\section*{Linear-response and state-specific solvent shifts in an Onsager cavity}

\subsection*{Premises and conventions}

A vertical excitation energy in a dielectric continuum can be defined in two ways. The \emph{state-specific} (SS) scheme makes the free energy stationary for each state separately and takes the difference. The \emph{linear-response} (LR) scheme takes the frequency of a small oscillation about the solvated ground state. We derive both from one free-energy functional.

We use Hartree atomic units with Gaussian electrostatics, so frequencies are energies and a dipole $\vec\mu$ in a field $\vec R$ has the energy $-\vec\mu\cdot\vec R$. The symbols $\varepsilon_0$ and $\varepsilon_\infty$ denote the static and optical relative permittivities of the solvent, with $\varepsilon_0>\varepsilon_\infty>1$. A shift is the excitation energy in solution minus that in vacuum, so a red shift is negative. The premises are these.

\begin{enumerate}
\item The solute is neutral and has fixed nuclei. It couples to the solvent as a point dipole at the centre of a spherical cavity of radius $a$, inside which the permittivity is 1.
\item The solvent is a linear, isotropic continuum. Its slow polarisation is frozen during an excitation, while its fast polarisation follows the solute without delay or loss. It therefore responds with $\varepsilon_0$ to a slow change and with $\varepsilon_\infty$ to a fast one.
\item The source of the polarisation is the expectation value $\langle\vec\mu\rangle$ of the dipole operator $\hat{\vec\mu}$ in the current state of the solute.
\item The solute is described by two real, orthonormal eigenstates $|0\rangle$ and $|1\rangle$ of its vacuum Hamiltonian $H_0$, with energies $0$ and $\omega_0>0$. All interactions within the solute are contained in $H_0$. The state dipoles $\vec\mu_0$, $\vec\mu_1$ and the transition dipole $\vec\mu_{01}=\langle0|\hat{\vec\mu}|1\rangle$ are rigid, meaning that these matrix elements do not depend on the solvent.
\end{enumerate}

We write $\Delta\vec\mu=\vec\mu_1-\vec\mu_0$ for the change of dipole on excitation.

\subsection*{Problem 1. The reaction field}

Show that a dipole $\vec\mu$ in a cavity surrounded by a medium of permittivity $\varepsilon$ produces a uniform reaction field $\vec R=g(\varepsilon)\vec\mu$ in the cavity, and find $g$.

\paragraph{Solution.} Measure the polar angle $\theta$ from $\vec\mu$. The source varies as $\cos\theta$, and the boundary conditions on a sphere do not mix Legendre polynomials. The solution of Laplace's equation that has the dipole singularity at the origin and vanishes at infinity is therefore
\begin{equation}
\phi_{\rm in}=\left(\frac{\mu}{r^2}-Rr\right)\cos\theta,\qquad
\phi_{\rm out}=\frac{C}{r^2}\cos\theta .
\end{equation}
The term $-Rr\cos\theta$ is the potential of a uniform field of strength $R$ along $\vec\mu$. Continuity of the potential and of the normal displacement at $r=a$ requires
\begin{equation}
\mu-Ra^3=C,\qquad 2\mu+Ra^3=2\varepsilon C .
\end{equation}
Adding the two gives $C=3\mu/(2\varepsilon+1)$, and the first then gives
\begin{equation}\label{eq:g}
\vec R=g(\varepsilon)\vec\mu,\qquad
g(\varepsilon)=\frac{2(\varepsilon-1)}{(2\varepsilon+1)a^3}.
\end{equation}
We abbreviate $g_0=g(\varepsilon_0)$ and $g_\infty=g(\varepsilon_\infty)$. Since $g(1)=0$ and $dg/d\varepsilon=6/[(2\varepsilon+1)^2a^3]$ is positive, $g_0>g_\infty>0$. Below, ``first order'' refers to an expansion in which $g_0$ and $g_\infty$ are scaled together at fixed $\omega_0$ and fixed dipoles, and $O(g^2)$ denotes the remainder.

\subsection*{Problem 2. The free energy out of equilibrium}

The solvent is in equilibrium with a dipole $\vec m$. The dipole then changes to $\vec\mu$ while the slow polarisation stays frozen. Find the reaction field and the solvation free energy $W(\vec\mu;\vec m)$, taken as zero for an unpolarised solvent around a vanishing dipole.

\paragraph{Solution.} Before the change the field is $g_0\vec m$. By linearity, the increment of the field solves Problem 1 with the source $\vec\mu-\vec m$ and the permittivity $\varepsilon_\infty$. Hence
\begin{equation}\label{eq:R}
\vec R=g_0\vec m+g_\infty(\vec\mu-\vec m).
\end{equation}
Changing the dipole by $d\vec\mu$ in this field costs the work $-\vec R\cdot d\vec\mu$. We build the final state in two stages, each with a parameter $s$ running from 0 to 1. In the slow stage the dipole is $s\vec m$ and the field is $sg_0\vec m$, so the work is $-\frac12g_0|\vec m|^2$. In the fast stage the dipole is $\vec m+s(\vec\mu-\vec m)$ and the field is $g_0\vec m+sg_\infty(\vec\mu-\vec m)$. Integrating over $s$ and adding the two stages gives
\begin{equation}\label{eq:W}
W(\vec\mu;\vec m)=-\tfrac12g_0|\vec m|^2-g_0\,\vec m\cdot(\vec\mu-\vec m)-\tfrac12g_\infty|\vec\mu-\vec m|^2 .
\end{equation}
The second term has no factor $\frac12$ because the field $g_0\vec m$ is present throughout the fast stage. The third has one because its field grows from zero. Differentiation gives $\partial W/\partial\vec\mu=-\vec R$, and comparison with the equilibrium value $W(\vec\mu;\vec\mu)=-\frac12g_0|\vec\mu|^2$ gives
\begin{equation}\label{eq:lambda}
W(\vec\mu;\vec m)-W(\vec\mu;\vec\mu)=\tfrac12(g_0-g_\infty)|\vec\mu-\vec m|^2\ge0 .
\end{equation}
This excess is the reorganisation energy, which is released when the slow polarisation relaxes at fixed $\vec\mu$.

\subsection*{Problem 3. The state-specific excitation energy}

For a normalised solute state $\psi$, define the free energy
\begin{equation}\label{eq:G}
G[\psi;\vec m]=\langle\psi|H_0|\psi\rangle+W(\langle\vec\mu\rangle;\vec m).
\end{equation}
Find the condition for $G$ to be stationary, and obtain the SS excitation energy to first order.

\paragraph{Solution.} At fixed $\vec m$ a variation of $\psi$ gives $\delta G=\delta\langle H_0\rangle-\vec R\cdot\delta\langle\vec\mu\rangle$. With a Lagrange multiplier $E$ for the norm, the stationary states obey
\begin{equation}\label{eq:H}
H[\psi]\,\psi=E\psi,\qquad
H[\psi]=H_0-\hat{\vec\mu}\cdot\left[g_0\vec m+g_\infty(\langle\vec\mu\rangle-\vec m)\right].
\end{equation}
The ground state is in equilibrium with the solvent, so its dipole fixes $\vec m$. The excited state is the solution with the same $\vec m$ that goes over into $|1\rangle$ as the coupling vanishes.

Each solution differs from its vacuum state by $O(g)$. This changes $\langle H_0\rangle$ by $O(g^2)$, because $\langle H_0\rangle$ is stationary at the eigenstates of $H_0$. It also changes $W$ by $O(g^2)$, because $W$ is itself of first order. We may therefore insert the vacuum states and $\vec m=\vec\mu_0$:
\begin{equation}
G_0=W(\vec\mu_0;\vec\mu_0)+O(g^2),\qquad
G_1=\omega_0+W(\vec\mu_1;\vec\mu_0)+O(g^2).
\end{equation}
By Eq.~\eqref{eq:W} the difference $\omega_{\rm SS}=G_1-G_0$ is
\begin{equation}\label{eq:SS}
\omega_{\rm SS}=\omega_0-g_0\,\vec\mu_0\cdot\Delta\vec\mu-\tfrac12g_\infty|\Delta\vec\mu|^2+O(g^2).
\end{equation}
The first correction is the energy of the dipole change in the field of the ground state. The second is the free energy gained when the fast polarisation adjusts to the new dipole. The transition dipole is absent at this order.

\subsection*{Problem 4. The solvent kernel}

In time-dependent density functional theory, the kernel is the derivative of the one-electron potential with respect to the electron density. Find the contribution of the solvent. Then evaluate it between two copies of the transition density $n_{01}$, which satisfies $\vec\mu_{01}=-\int\vec r\,n_{01}(\vec r)\,d^3r$.

\paragraph{Solution.} With the nuclei fixed, a density change $\delta n$ changes the dipole by $\delta\vec\mu=-\int\vec r\,'\,\delta n(\vec r\,')\,d^3r'$. The slow polarisation is frozen, so Eq.~\eqref{eq:R} gives $\delta\vec R=g_\infty\delta\vec\mu$. An electron at $\vec r$ contributes the dipole $-\vec r$, and its potential energy changes by $\delta v=\vec r\cdot\delta\vec R$. Thus
\begin{equation}\label{eq:kernel}
f_{\rm solv}(\vec r,\vec r\,')=\frac{\delta v(\vec r)}{\delta n(\vec r\,')}=-g_\infty\,\vec r\cdot\vec r\,' .
\end{equation}
This term adds to the Hartree and exchange-correlation kernels, whose effects belong to $\omega_0$ and $\vec\mu_{01}$ by premise 4. The double integral over the transition density factorises:
\begin{equation}\label{eq:K}
\iint n_{01}(\vec r)\,f_{\rm solv}(\vec r,\vec r\,')\,n_{01}(\vec r\,')\,d^3r\,d^3r'=-g_\infty|\vec\mu_{01}|^2 .
\end{equation}

\subsection*{Problem 5. The linear-response excitation energy}

Linearise $i\,\partial_t\psi=H[\psi]\psi$ about the solvated ground state, with $\vec m$ frozen. Find the oscillation frequency with and without the Tamm--Dancoff approximation (TDA), which drops the coupling between the positive-frequency and negative-frequency amplitudes.

\paragraph{Solution.} In the ground state the Hamiltonian is $H_0-g_0\vec m\cdot\hat{\vec\mu}$. Call its eigenstates $|\tilde0\rangle$ and $|\tilde1\rangle$, their energy gap $\tilde\omega$ and their transition dipole $\vec d$. First-order perturbation theory with $\vec m=\vec\mu_0+O(g)$ gives
\begin{equation}\label{eq:gap}
\tilde\omega=\omega_0-g_0\,\vec\mu_0\cdot\Delta\vec\mu+O(g^2),\qquad
\vec d=\vec\mu_{01}+O(g).
\end{equation}
Write $\psi=e^{-i\gamma(t)}\left[\,|\tilde0\rangle+c(t)|\tilde1\rangle\right]$ with small $c$. To linear order in $c$ the state is normalised and its dipole is
\begin{equation}
\langle\vec\mu\rangle=\vec m+\vec d\,(c+c^*).
\end{equation}
The difference between the two state dipoles enters with $|c|^2$ and drops out here. Projecting the equation of motion on $|\tilde0\rangle$ shows that $\dot\gamma$ equals the lower eigenvalue up to terms of order $c$. Projecting on $|\tilde1\rangle$ then gives
\begin{equation}\label{eq:c}
i\dot c=\tilde\omega c-k\,(c+c^*),\qquad k=g_\infty|\vec d\,|^2 .
\end{equation}
Here $-k$ is the kernel matrix element of Eq.~\eqref{eq:K}, taken with the solvated states. Insert $c=Xe^{-i\Omega t}+Y^*e^{i\Omega t}$ and collect the two exponentials. The result is an eigenvalue problem of the Casida form,
\begin{equation}\label{eq:casida}
\begin{pmatrix}A&B\\B&A\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}
=\Omega\begin{pmatrix}X\\-Y\end{pmatrix},\qquad
A=\tilde\omega-k,\quad B=-k .
\end{equation}
The sum and difference of the rows are $(A+B)(X+Y)=\Omega(X-Y)$ and $(A-B)(X-Y)=\Omega(X+Y)$. For $\tilde\omega>2k$ they give the real frequency
\begin{equation}\label{eq:full}
\Omega=\sqrt{(A-B)(A+B)}=\sqrt{\tilde\omega(\tilde\omega-2k)} .
\end{equation}
The TDA sets $B=0$, so $\Omega_{\rm TDA}=\tilde\omega-k$. Since $\Omega_{\rm TDA}^2-\Omega^2=k^2$,
\begin{equation}\label{eq:tda}
\Omega_{\rm TDA}-\Omega=\frac{k^2}{\Omega_{\rm TDA}+\Omega}.
\end{equation}
The two frequencies thus differ at second order. With Eq.~\eqref{eq:gap}, both have the expansion
\begin{equation}\label{eq:LR}
\omega_{\rm LR}=\omega_0-g_0\,\vec\mu_0\cdot\Delta\vec\mu-g_\infty|\vec\mu_{01}|^2+O(g^2).
\end{equation}

\subsection*{Problem 6. Why the two schemes differ}

Compare Eqs.~\eqref{eq:SS} and \eqref{eq:LR}. Then recover both from the free energy of the superposition
\begin{equation}\label{eq:psi}
\psi=\sqrt{1-p}\,|0\rangle+\sqrt p\,e^{-i\chi}|1\rangle,\qquad 0\le p\le1,
\end{equation}
averaged over the phase $\chi$ at $\vec m=\vec\mu_0$.

\paragraph{Solution.} Under premises 1 to 4 and to first order, both schemes contain the shift $-g_0\vec\mu_0\cdot\Delta\vec\mu$. The LR kernel adds $-g_\infty|\vec\mu_{01}|^2$, whereas the SS treatment adds $-\frac12g_\infty|\Delta\vec\mu|^2$. Neither addition is positive, and
\begin{equation}\label{eq:diff}
\omega_{\rm SS}-\omega_{\rm LR}=g_\infty\left(|\vec\mu_{01}|^2-\tfrac12|\Delta\vec\mu|^2\right)+O(g^2).
\end{equation}
At this order the difference is independent of $\varepsilon_0$, and it vanishes when $|\Delta\vec\mu|=\sqrt2\,|\vec\mu_{01}|$.

The superposition has the dipole
\begin{equation}\label{eq:dip}
\langle\vec\mu\rangle=\vec\mu_0+p\,\Delta\vec\mu+2\sqrt{p(1-p)}\;\vec\mu_{01}\cos\chi .
\end{equation}
In vacuum $\chi$ advances at the rate $\omega_0$, so the phase average is an average over one period of the unperturbed motion. Insert the dipole into Eq.~\eqref{eq:G} and use $\langle H_0\rangle=p\omega_0$. The averages of $\cos\chi$ and $\cos^2\chi$ are $0$ and $\frac12$, which leaves
\begin{equation}\label{eq:Gbar}
\begin{split}
\bar G(p)-\bar G(0)={}&p\,(\omega_0-g_0\,\vec\mu_0\cdot\Delta\vec\mu)\\
&-\tfrac12g_\infty p^2|\Delta\vec\mu|^2-g_\infty p(1-p)|\vec\mu_{01}|^2 .
\end{split}
\end{equation}
Comparison with Eqs.~\eqref{eq:LR} and \eqref{eq:SS} shows that, to first order,
\begin{equation}
\omega_{\rm LR}=\bar G'(0),\qquad \omega_{\rm SS}=\bar G(1)-\bar G(0).
\end{equation}
The LR energy is the slope of the tangent at $p=0$, and the SS energy is the slope of the chord from $p=0$ to $p=1$. The term in $g_\infty|\Delta\vec\mu|^2$ varies as $p^2$ and contributes nothing to that tangent. The oscillating dipole enters as $p(1-p)$ and contributes nothing to the chord. The difference in Eq.~\eqref{eq:diff} equals $\frac12\bar G''$. This curvature is proportional to $g_\infty$, so it comes from the dependence of $H[\psi]$ on the state in Eq.~\eqref{eq:H}.

\subsection*{Problem 7. A polar model solute}

Take a model solvent with the assumed permittivities $\varepsilon_0=25$ and $\varepsilon_\infty=1.85$, and an assumed cavity radius of 4~\AA. The model solute has parallel state dipoles with the assumed magnitudes $\mu_0=2$~D and $\mu_1=8$~D, and an assumed transition dipole of 2~D, where D is the debye. Find the first-order shifts.

\paragraph{Solution.} For dipoles and lengths in SI units, $g$ in Eq.~\eqref{eq:g} is divided by $4\pi$ times the vacuum permittivity. This gives
\begin{equation}\label{eq:gnum}
g_0=9.18\ \mathrm{meV/D^2},\qquad
g_\infty=3.53\ \mathrm{meV/D^2}.
\end{equation}
The shared shift is $-110$~meV. The SS treatment adds $-63.5$~meV, for a total of $-174$~meV. The LR kernel adds $-14.1$~meV, for a total of $-124$~meV. The SS red shift is the larger one because $|\Delta\vec\mu|>\sqrt2\,|\vec\mu_{01}|$ for this solute. By Eq.~\eqref{eq:lambda}, the vertically excited SS state lies 102~meV above the same state in a relaxed solvent.

The phase-averaged free energy of this solute bends downward, so its chord lies below its tangent at $p=0$. The figure shows the sum of the two terms in $g_\infty$ of Eq.~\eqref{eq:Gbar} against the weight $p$, for $|\Delta\vec\mu|=6$~D and $|\vec\mu_{01}|=2$~D, leaving out the linear term that both schemes share. At $p=1$ the tangent reaches the LR addition of $-14.1$~meV, while the chord meets the curve at the SS addition of $-63.5$~meV.

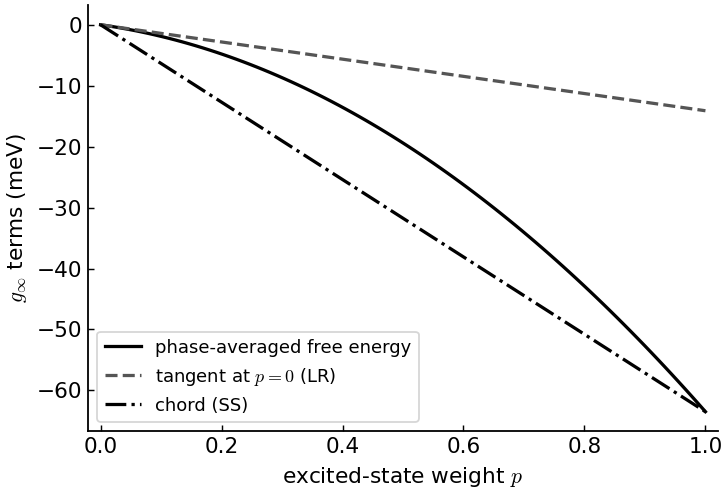

\subsection*{Problem 8. A model of the bright state of naphthalene in ethanol}

Let the solvent and cavity of Problem 7 stand for ethanol around the solute. Represent naphthalene by a two-state model with an assumed centre of inversion, an even ground state and an odd bright state. Assume a vacuum excitation energy $\omega_0=5.8$~eV and an oscillator strength $f_{\rm osc}=\frac23\omega_0|\vec\mu_{01}|^2=1.2$. All results below belong to this model and are not data for the real molecule or liquid.

(a) Show that the solvated ground state has no dipole. (b) Find the SS and LR excitation energies. (c) Find the effect of freezing the slow polarisation, and the dipole change that would make the two schemes agree.

\paragraph{Solution.} (a) The dipole operator is odd under inversion, so $\vec\mu_0=\vec\mu_1=0$. The oscillator strength gives
\begin{equation}
|\vec\mu_{01}|=\sqrt{\frac{3f_{\rm osc}}{2\omega_0}}=7.39\ \mathrm{D}.
\end{equation}
The superposition of Eq.~\eqref{eq:psi} can have a dipole, given by Eq.~\eqref{eq:dip}. With the solvent in equilibrium with that dipole, its free energy is
\begin{equation}
G=p\omega_0-2g_0\,p(1-p)|\vec\mu_{01}|^2\cos^2\chi\;\ge\;p\left(\omega_0-2g_0|\vec\mu_{01}|^2\right).
\end{equation}
Here $2g_0|\vec\mu_{01}|^2=1.00$~eV is smaller than $\omega_0$. The minimum therefore lies at $p=0$, and $\vec m=0$.

(b) Neither $|0\rangle$ nor $|1\rangle$ creates a reaction field, so both solve Eq.~\eqref{eq:H} as they stand. The shared shift and the SS addition vanish, and $\omega_{\rm SS}=\omega_0$ without any expansion in $g$. In the response equations $\tilde\omega=\omega_0$ and $\vec d=\vec\mu_{01}$, so
\begin{equation}
k=g_\infty|\vec\mu_{01}|^2=\frac{3g_\infty f_{\rm osc}}{2\omega_0}=192.5\ \mathrm{meV}.
\end{equation}
The condition $\omega_0>2k$ holds, and Problem 5 gives the two LR entries of the table.

\begin{center}
\begin{tabular}{lcc}
\hline
Scheme & Excitation energy (eV) & Shift (meV)\\
\hline
State-specific & 5.800 & 0\\
Linear response, TDA & 5.608 & $-192.5$\\
Linear response, Eq.~\eqref{eq:full} & 5.604 & $-195.8$\\
\hline
\end{tabular}
\end{center}

The two LR values differ by 3.3~meV, in agreement with Eq.~\eqref{eq:tda}. This is 1.7\% of the separation $k$ between the SS and TDA values.

(c) If the slow polarisation followed the oscillating dipole, $g_0$ would replace $g_\infty$ in the kernel. The TDA shift would then be $-501$~meV, larger in magnitude by the factor $g_0/g_\infty=2.60$. By Eq.~\eqref{eq:diff}, agreement of the two schemes at first order would need $|\Delta\vec\mu|=\sqrt2\,|\vec\mu_{01}|=10.4$~D, whereas the inversion symmetry of the model fixes $\Delta\vec\mu=0$. The bright state of the model thus has no state-specific shift, and its Tamm--Dancoff red shift of 192.5~meV is the response of the fast polarisation to the transition dipole.